# Three fermions in six orbitals: the Borland–Dennis constraints

**Conventions.** $|\psi\rangle$ is a normalised pure state of three fermions in a six-dimensional one-particle space. The one-particle density matrix is $\gamma_{pq}=\langle\psi|a_q^\dagger a_p|\psi\rangle$, with trace 3. Its eigenvalues, the natural occupation numbers, are ordered as $n_1\ge n_2\ge\dots\ge n_6$, and its eigenvectors are the natural orbitals. $|abc\rangle$ denotes the normalised determinant of the orthonormal orbitals $a,b,c$, and it changes sign when two entries are exchanged.

## Problem 1. A five-determinant form

Show that orthonormal orbitals $e_1,e_2,e_3,f_1,f_2,f_3$ exist with
$$|\psi\rangle=\alpha|e_1e_2e_3\rangle+\beta_1|e_1f_2f_3\rangle+\beta_2|f_1e_2f_3\rangle+\beta_3|f_1f_2e_3\rangle+\delta|f_1f_2f_3\rangle .$$

**Solution.** The overlap $|\langle e_1e_2e_3|\psi\rangle|$ is a continuous function on the compact set of orthonormal triples, so it has a maximum. Take a triple that attains it.

*Single excitations vanish.* Let $f$ be a unit vector orthogonal to all $e_i$, and put $A=\langle e_1e_2e_3|\psi\rangle$, $B=\langle fe_2e_3|\psi\rangle$. Replace $e_1$ by $\cos\theta\,e_1+e^{i\varphi}\sin\theta\,f$. With the best phase $\varphi$ the overlap has modulus
$$|A|\cos\theta+|B|\sin\theta ,\qquad 0\le\theta\le\pi/2 .$$
Its slope at $\theta=0$ is $|B|$, so maximality requires $B=0$. The same holds for $e_2$ and $e_3$.

*Double excitations can be made diagonal.* Let $g_1,g_2,g_3$ be an orthonormal basis of the complement, and let $\hat g_1=g_2\wedge g_3$, $\hat g_2=g_3\wedge g_1$, $\hat g_3=g_1\wedge g_2$. The double excitations are $\sum_{ij}D_{ij}\,e_i\wedge\hat g_j$. Write the singular value decomposition $D=X\Sigma Y^\dagger$, with singular values $\sigma_k$, and define
$$e_k'=\sum_iX_{ik}e_i,\qquad f_k=\sum_jY_{jk}g_j .$$
The cofactor matrix of a unitary $Y$ is $\det(Y)\,Y^*$, so $\hat f_k=\det(Y)\sum_jY_{jk}^*\hat g_j$. Hence
$$\sum_{ij}D_{ij}\,e_i\wedge\hat g_j=\det(Y)^{-1}\sum_k\sigma_k\,e_k'\wedge\hat f_k .$$
The span of the $e_i$ is unchanged, so the single excitations remain absent, and the two determinants $|e_1e_2e_3\rangle$ and $|g_1g_2g_3\rangle$ change by phases. Dropping the primes and using the cyclic identities $e_2\wedge f_3\wedge f_1=f_1\wedge e_2\wedge f_3$ and $e_3\wedge f_1\wedge f_2=f_1\wedge f_2\wedge e_3$ gives the stated form.

## Problem 2. Three qubits and the equalities

Show that $n_1+n_6=n_2+n_5=n_3+n_4=1$, and that natural orbitals can be chosen in which $|\psi\rangle$ contains at most eight determinants.

**Solution.** Each determinant of Problem 1 has one fermion in each pair $P_i=\{e_i,f_i\}$. Reading $e_i$ and $f_i$ as the two basis states of qubit $i$ therefore maps $|\psi\rangle$ to a normalised three-qubit state.

If $p\in P_i$ and $q\in P_j$ with $i\ne j$, the operator $a_q^\dagger a_p$ moves a fermion from one pair to another. The result is orthogonal to $|\psi\rangle$, so $\gamma_{pq}=0$. If $p,q\in P_i$, the operator replaces the entry in slot $i$ without a change of order, and $\gamma$ restricted to $P_i$ is the reduced density matrix $\rho_i$ of qubit $i$. Thus
$$\gamma=\rho_1\oplus\rho_2\oplus\rho_3,\qquad \operatorname{tr}\rho_i=1 .$$
Let the eigenvalues of $\rho_i$ be $1-m_i$ and $m_i$, with $m_i\le 1/2$. The three numbers $m_i$ are the lower half of the spectrum, and the $1-m_i$ are the upper half in reversed order. The smallest $m_i$ is $n_6$ and its partner is $n_1$; the next gives $n_5$ and $n_2$; the largest gives $n_4$ and $n_3$. This proves the three equalities.

The eigenvectors of the $\rho_i$ are natural orbitals, two in each pair. Since the rotation stays inside the pairs, $|\psi\rangle$ is a combination of the $2^3=8$ determinants with one natural orbital from each pair. If $\gamma$ has degenerate eigenvalues, this is a statement about the basis chosen here.

## Problem 3. The inequality

Show that $n_4\le n_5+n_6$.

**Solution.** In each qubit let $|0\rangle$ be the eigenvector of $\rho_i$ with eigenvalue $1-m_i$, and $|1\rangle$ the one with eigenvalue $m_i$. By the Schmidt decomposition, $\rho_1$ and the density matrix $\rho_{23}$ of the other two qubits have the same nonzero eigenvalues. The largest eigenvalue of $\rho_{23}$ is therefore $1-m_1$, and by the variational principle
$$1-m_1\ \ge\ \langle00|\rho_{23}|00\rangle .$$
The right side is the probability that qubits 2 and 3 are both found in $|0\rangle$. The probability that at least one of them is in $|1\rangle$ is at most $m_2+m_3$, so
$$1-m_1\ \ge\ 1-m_2-m_3\quad\Longrightarrow\quad m_1\le m_2+m_3 .$$
Permuting the qubits gives all three polygon inequalities: no $m_i$ exceeds the sum of the other two. Applied to the largest, $m_i=n_4$, this is $n_4\le n_5+n_6$. The other two inequalities follow from the ordering $n_4\ge n_5\ge n_6\ge0$.

## Problem 4. Sufficiency

Show that each ordered list with $n_6\ge0$ that obeys the three equalities and the inequality belongs to some pure state.

**Solution.** Put $m_1=n_4$, $m_2=n_5$, $m_3=n_6$. From $n_3+n_4=1$ and $n_3\ge n_4$ it follows that all $m_i\le1/2$. Take
$$|\psi\rangle=a|000\rangle+x|011\rangle+y|101\rangle+z|110\rangle$$
with nonnegative amplitudes given by
$$x^2=\frac{m_2+m_3-m_1}{2},\quad y^2=\frac{m_1+m_3-m_2}{2},\quad z^2=\frac{m_1+m_2-m_3}{2},\quad a^2=1-\frac{m_1+m_2+m_3}{2}.$$
The first three are nonnegative by the polygon inequalities, and $a^2\ge1/4$. The four squares add up to 1. Any two of the basis states differ in two qubits, so each $\rho_i$ is diagonal. The weights of $|1\rangle$ are $y^2+z^2=m_1$, $x^2+z^2=m_2$ and $x^2+y^2=m_3$. Read as determinants with one orbital from each pair, this state has the required spectrum.

The constraints of Problems 2 and 3 are thus necessary and sufficient. Define the distance from the boundary as
$$\mathcal D=n_5+n_6-n_4\ge0 .$$
A state with $\mathcal D=0$ is called pinned.

## Problem 5. Three electrons on a three-site Hubbard ring

Three identical semiconductor quantum dots in a ring, with one orbital per dot, are modelled by
$$H=-t\sum_{j,\sigma}\left(c_{j+1,\sigma}^\dagger c_{j\sigma}+\text{h.c.}\right)+U\sum_jn_{j\uparrow}n_{j\downarrow},\qquad t,U>0,\quad j=0,1,2 \text{ mod } 3 .$$
Find the ground energy for three electrons, and the ground state with $S_z=1/2$ (in units of $\hbar$) and crystal momentum $K=1$ (in units of $2\pi/3$ per site).

**Solution.** With $c_{k\sigma}^\dagger=3^{-1/2}\sum_je^{2\pi ikj/3}c_{j\sigma}^\dagger$ the hopping energies are $\varepsilon_k=-2t\cos(2\pi k/3)$, so $\varepsilon_0=-2t$ and $\varepsilon_1=\varepsilon_2=t$. Let $|F\rangle$ have one spin-up electron on every site. It has momentum 0 and hopping energy $\sum_k\varepsilon_k=0$. The sector $S_z=1/2$ with momentum $K$ is spanned by
$$|h\rangle=c_{h+K,\downarrow}^\dagger c_{h\uparrow}|F\rangle,\qquad h=0,1,2 ,$$
with momenta taken modulo 3.

*Hopping.* The energy of $|h\rangle$ is $E_h=\varepsilon_{h+K}-\varepsilon_h$. For $K=1$ this gives $E_0=3t$, $E_1=0$, $E_2=-3t$.

*Repulsion.* In the site states $c_{j\downarrow}^\dagger c_{l\uparrow}|F\rangle$ there is one doubly occupied site if $j\ne l$ and none if $j=l$. The repulsion is therefore $U(1-Q)$, where $Q$ projects on $j=l$. Its matrix elements are
$$\langle h'|Q|h\rangle=\frac19\sum_je^{2\pi iKj/3}e^{-2\pi iKj/3}=\frac13 .$$

*Eigenvalue equation.* For $K=1$ and amplitudes $c_h$,
$$(E_h+U-E)\,c_h=\frac U3\sum_{h'}c_{h'} .$$
Set $E=U-3tz$ and $s_h=E_h/(3t)=1,0,-1$. For $z>1$ the brackets are positive, so
$$c_h\propto\frac1{z+s_h},\qquad \frac Ut=9\left[\frac1{z+1}+\frac1z+\frac1{z-1}\right]^{-1}=\frac{9z(z^2-1)}{3z^2-1}.$$
The right side rises monotonically from 0 to infinity for $z>1$, so each $U/t>0$ fixes one such $z$. It gives the lowest level of the sector, because $E$ falls as $z$ grows and the other levels have $z\le1$. Substitution yields
$$E=-\frac{6tz}{3z^2-1}<0 .$$

*Other sectors.* For $K=2$ the $E_h$ are the same three numbers in another order, so the lowest level is the same. For $K=0$ all $E_h$ vanish and the levels are $0,U,U$. The state with $S_z=3/2$ has energy 0. Negative $S_z$ follows by spin reversal. Hence $E$ is the ground energy for three electrons, and the ground level is fourfold: $K=1,2$ and $S_z=\pm1/2$.

## Problem 6. Pinning and its end

For the ground state with $K=1$, $S_z=1/2$, find the ordered occupations and $\mathcal D$ as functions of $U/t$. Evaluate them for an assumed $U=2$ meV and assumed hoppings $t$ of 0.5, 0.2 and 0.1 meV.

**Solution.** Momentum and $S_z$ are good quantum numbers of the state, so $\gamma$ is diagonal in the orbitals $k\sigma$. With normalised weights $p_h=|c_h|^2$,
$$n_{h\uparrow}=1-p_h,\qquad n_{h+1,\downarrow}=p_h,\qquad p_0+p_1+p_2=1 .$$
The pairs of Problem 2 are $\{h\!\uparrow,(h+1)\!\downarrow\}$. In the determinant $|h\rangle$, pair $h$ holds its spin-down orbital and the other two pairs hold their spin-up orbitals. Three of the eight determinants therefore occur.

From $c_h\propto1/(z+s_h)$ one has $p_2>p_1>p_0$ and
$$p_2=\left[1+\left(\frac{z-1}{z}\right)^2+\left(\frac{z-1}{z+1}\right)^2\right]^{-1}.$$

*Case $p_2\ge1/2$.* The lower half of the spectrum is $n_4=1-p_2$, $n_5=p_1$, $n_6=p_0$. Since $1-p_2=p_0+p_1$,
$$\mathcal D=p_1+p_0-(1-p_2)=0 .$$

*Case $p_2<1/2$.* Now $n_4=p_2$, $n_5=p_1$, $n_6=p_0$, and
$$\mathcal D=p_1+p_0-p_2=1-2p_2>0 .$$

Both cases are contained in $\mathcal D=\max(0,\,1-2p_2)$.

*Threshold.* As $z$ runs from 1 to infinity, $p_2$ falls monotonically from 1 to $1/3$, while $U/t$ rises from 0 to infinity. So $p_2=1/2$ is crossed once, where
$$\frac1{(z-1)^2}=\frac1{z^2}+\frac1{(z+1)^2}\quad\Longleftrightarrow\quad z^4-4z^3-2z^2+1=0 .$$
The root above 1 is $z_c=4.439$, which gives
$$\left(\frac Ut\right)_c=\frac{9z_c(z_c^2-1)}{3z_c^2-1}=12.86.$$
For the assumed $U$ this corresponds to $t_c=0.156$ meV.

| $t$ (meV) | $U/t$ | $E$ (meV) | $n_4$ | $n_5$ | $n_6$ | $\mathcal D$ |
|---|---|---|---|---|---|---|
| 0.5 | 4 | −0.637 | 0.207 | 0.147 | 0.0599 | 0 |
| 0.2 | 10 | −0.117 | 0.452 | 0.281 | 0.171 | 0 |
| 0.1 | 20 | −0.0298 | 0.439 | 0.319 | 0.242 | 0.122 |

The remaining occupations are $n_3=1-n_4$, $n_2=1-n_5$ and $n_1=1-n_6$.

How do the occupations change when the ground state leaves the boundary? The plot shows $n_4$, $n_5$, $n_6$ and $\mathcal D$ against $U/t$ for the ground state with $K=1$ and $S_z=1/2$. At $(U/t)_c=12.86$ the occupation $n_4$ reaches its maximum of 1/2 with a kink and then falls, while $n_5$ and $n_6$ keep rising smoothly and $\mathcal D$ departs from zero.

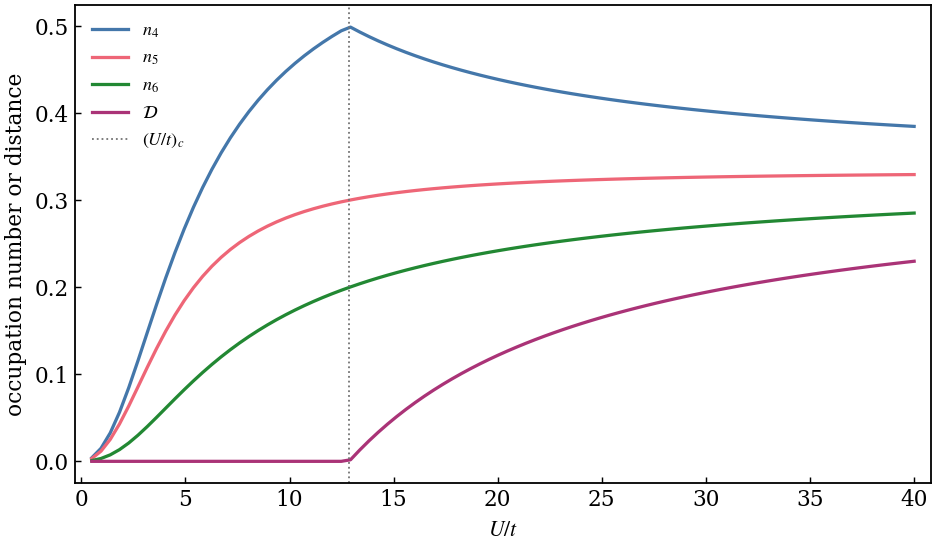

**Result.** For $0<U/t\le(U/t)_c$ the chosen ground state is pinned, $n_4=n_5+n_6$. For larger $U/t$ it leaves the boundary, and $\mathcal D=1-2p_2$ rises towards $1/3$ as $U/t\to\infty$.